# Double injection in an insulating layer: limits of the cubic law

**Premises.** A layer $0<x<W$ of permittivity $\varepsilon$ carries a steady current density $J=J_n+J_p$, with the anode at $x=0$. The mobilities are constant, and ionised donors of uniform density $N$ are the only fixed charge. For $n\simeq p$ the recombination rate is $R=n/\tau$, with constant $\tau$. The voltage $V=\int_0^W E\,dx$ excludes the junction drops, $q$ is the elementary charge, and $V_T=k_BT/q$. With primes for $d/dx$,

$$J_n=q\mu_n(nE+V_Tn'),\qquad J_p=q\mu_p(pE-V_Tp'),$$

$$J_n'=-J_p'=qR,\qquad \varepsilon E'=q(p-n+N).$$

Differentiating $J_n/\mu_n-J_p/\mu_p$ and eliminating $n-p$ gives

$$-\frac{\varepsilon}{q}(EE')'+NE'+V_T(n+p)''=\frac{2R}{\mu},\qquad \mu=\frac{2\mu_n\mu_p}{\mu_n+\mu_p}.\tag{1}$$

Parts 2–4 omit diffusion and take ohmic contacts, $E(0)=E(W)=0$. A crossover means the intersection of two limiting laws.

## 1. Find the dimensionless groups

The nine quantities $J,V,W,\varepsilon,\tau,\mu_n,\mu_p,qN,V_T$ contain four independent dimensions. The scaled current therefore depends on four groups: $\mu_n/\mu_p$ and

$$\delta=\frac{6W^2}{5\mu\tau V},\qquad b=\frac{qNW^2}{\varepsilon V},\qquad w=\frac{W}{2L},\quad L=\sqrt{\mu V_T\tau}.$$

## 2. Derive the cubic law

Quasi-neutrality gives $J=q(\mu_n+\mu_p)nE$. Put $ds=dx/E$, with $0<s<S$ and dots for $d/ds$. Equation (1) becomes

$$\ddot E-\frac{qN}{\varepsilon}\dot E=-K,\qquad K=\frac{J}{\varepsilon\tau\mu_n\mu_p}.\tag{2}$$

For $N=0$ the sole coefficient $K$ has the dimension of $V^3/W^5$, which fixes the exponents. The solution $E=Ks(S-s)/2$ yields

$$W=\int_0^SE\,ds=\frac{KS^3}{12},\qquad V=\int_0^SE^2ds=\frac{K^2S^5}{120}.$$

Hence $S=\frac{6}{5}\frac{W^2}{V}$, the peak field is $\frac{5}{4}\frac{V}{W}$, and

$$\boxed{J=J_3=\frac{125}{18}\,\varepsilon\tau\mu_n\mu_p\frac{V^3}{W^5}}$$

Poisson's equation gives $(p-n)/n\simeq\delta(1-2s/S)$, so quasi-neutrality requires $\delta\ll1$. The mobility ratio enters this condition through $\mu$: for $\mu_p\ll\mu_n$, $\mu\simeq2\mu_p(1-\mu_p/\mu_n)$, and the opposite limit follows by exchanging indices.

## 3. Vary the lifetime

Take $N=0$ and $\mu_n=\mu_p$, and assume $R=2np/[\tau(n+p)]$ away from neutrality. With $y=(p-n)/(p+n)=\varepsilon\mu\dot E/J$, equation (1) reads $\ddot E=-K(1-y^2)$. Its solution is

$$E=K(\mu\tau)^2\ln\frac{\cosh a}{\cosh z},\qquad z=\frac{S/2-s}{\mu\tau},\quad a=\frac{S}{2\mu\tau}.$$

With $I_k=\int_{-a}^{a}[\ln(\cosh a/\cosh z)]^k\,dz$, the integrals for $W$ and $V$ give

$$\frac{J}{J_3}=\frac{18I_1^5}{125I_2^3},\qquad \delta=\frac{6I_1^2}{5I_2}.$$

**Small $\delta$.** Using $\ln\cosh z\simeq z^2/2-z^4/12$ gives $I_1\simeq\frac23a^3(1-a^2/5)$ and $I_2\simeq\frac4{15}a^5(1-8a^2/21)$. Then $\delta\simeq2a$ and

$$J\simeq J_3\left(1+\frac{\delta^2}{28}\right).$$

**Large $\delta$.** Using $\ln\cosh z=|z|-\ln2+\ln(1+e^{-2|z|})$ gives $I_1\simeq a^2-\pi^2/12$ and $I_2\simeq\frac23a^3-\pi^2a/6$. Then $\delta\simeq9a/5$ and

$$J\simeq\frac94\,\varepsilon\mu\frac{V^2}{W^3}\left[1+\left(\frac{9\pi}{10\delta}\right)^2\right].$$

The crossover lies at $V_\tau=81W^2/(250\mu\tau)$.

## 4. Vary the background

Let $\delta\to0$ at fixed $b$, with any mobility ratio. With $u=s/S$ and $m=qNS/\varepsilon$, equation (2) gives

$$E=KS^2f,\qquad f=\frac1m\left(u-\frac{e^{mu}-1}{e^m-1}\right).$$

With $A_k=\int_0^1f^k\,du$, we obtain $J/J_3=18A_1^5/(125A_2^3)$ and $b=mA_1^2/A_2$.

**Small $b$.** Here $A_1\simeq(1-m^2/60)/12$ and $A_2\simeq(1-2m^2/63)/120$. Then $b\simeq5m/6$ and

$$J\simeq J_3\left(1+\frac{3b^2}{175}\right).$$

**Large $b$.** Here $mf\simeq u-e^{-m(1-u)}$, so $mA_1\simeq\frac12-1/m$ and $m^2A_2\simeq\frac13-3/(2m)$. Then $b\simeq3m/4$ and

$$J\simeq\frac98\,qN\tau\mu_n\mu_p\frac{V^2}{W^3}\left(1+\frac{9}{4b}\right).$$

The crossover lies at $V_N=81qNW^2/(500\varepsilon)$.

## 5. Restore diffusion

In (1), the diffusion term divided by the recombination term is $L^2n''/n$. For the profile $n\propto1/E$ of part 2, this equals $8/(9w^2)$ at the midplane and approaches $3L^2/(4x^2)$ near the anode. The drift solution thus requires $w\gg1$ and distances from the contacts much greater than $L$. If two contact layers of thickness $d$ are assumed to drop no voltage, $J_3$ is multiplied by $(1-2d/W)^{-5}\simeq1+10d/W$.

For the diffusion-dominated limit, take equal mobilities, $n\simeq p$, and contacts that each pass one carrier: $J_n(0)=J_p(W)=0$. Dropping the first two terms of (1) leaves $L^2n''=n$, so

$$n=\frac{J\tau\cosh[(x-W/2)/L]}{2qL\sinh w}.$$

The field $E=J/(2q\mu n)$ is independent of $J$ while $n\propto J$, so the dropped terms vanish relative to the others as $J\to\infty$. Integrating $E$ gives a current-independent voltage, which is also the crossover with the cubic law:

$$V_D=2V_T\sinh w\,\arctan(\sinh w).$$

**Small $w$.** $V_D\simeq\dfrac{W^2}{2\mu\tau}\left(1+\dfrac{w^4}{45}\right)$.

**Large $w$.** $V_D\simeq V_T\left(\dfrac{\pi}{2}e^w-2\right)$.

The ratio

$$\frac{V_D}{V_\tau}=\frac{125}{81}\,\frac{\sinh w\,\arctan(\sinh w)}{w^2}$$

depends on $w$ alone and tends to $125/81$ as $w\to0$. A wide interval between these crossovers therefore requires large $w$.

## 6. Evaluate for a diamond p-i-n diode

Take $W$ = 20 µm, $T$ = 300 K and $V$ = 30 V. The relative permittivity is 5.7 (compiled value, Ioffe Institute). Assume $\mu_n=\mu_p$ = 1000 cm²/(V s), $\tau$ = 0.5 ns and $N$ = 10¹² cm⁻³. The results are those of this model.

| Quantity | Value |
|---|---|
| $J_3$ | 1480 A/cm² |
| Midplane density, part 2 | 2.46 × 10¹⁴ cm⁻³ |
| $\delta$ | 0.320 |
| $b$ | 0.0423 |
| $L$ | 1.14 µm |
| $w$ | 8.80 |
| $V_N$ | 0.206 V |
| $V_\tau$ | 2.59 V |
| $V_D$ | 268 V |

The operating point lies between $V_\tau$ and $V_D$. The voltage-independent ratio $b/\delta$ is 0.132, below one, so the square law of part 4, which needs $b\gg1$ and $\delta\ll1$, has no range in this diode.

The plot below shows the three crossover voltages against $\tau$ for $W$ = 20 µm, with $T$, the mobilities and $N$ also held at the values above. The cubic law requires a voltage well above $V_\tau$ and $V_N$ and well below $V_D$, an interval whose ends differ by a factor of 100 at the assumed $\tau$ = 0.5 ns. A longer lifetime reduces $w$ and narrows this interval rapidly: $V_N$ replaces $V_\tau$ as its lower end at $\tau$ = 6.3 ns, and it closes where $V_D$ falls to $V_N$.

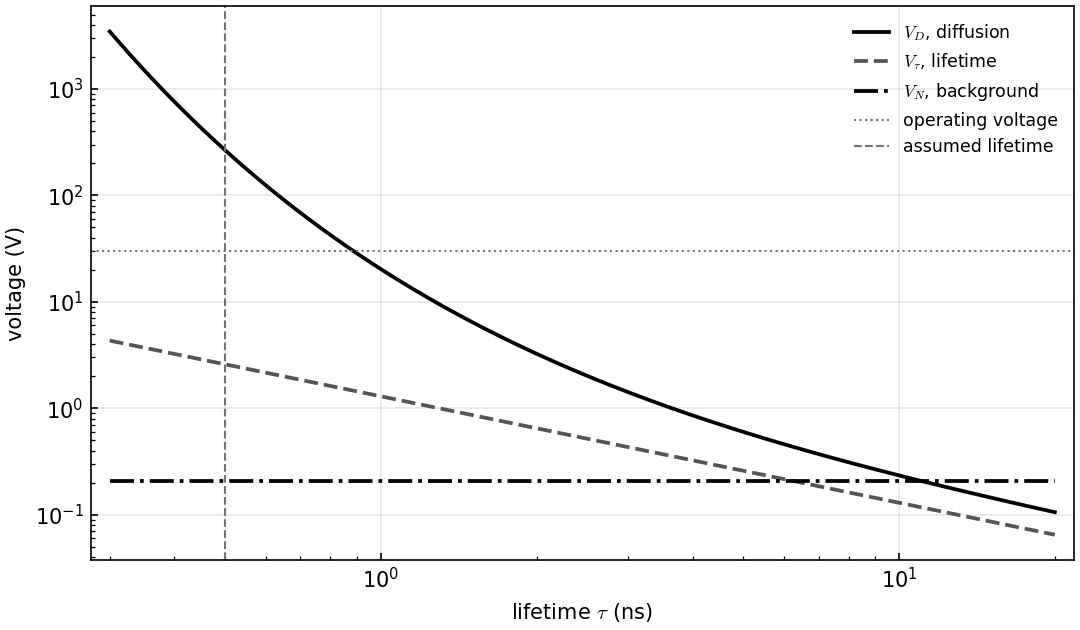

Taken separately, the lifetime and background corrections raise $J$ by 0.37% and 0.0031%. Contact layers with an assumed $d=L$ multiply it by 1.83, the largest of these three changes.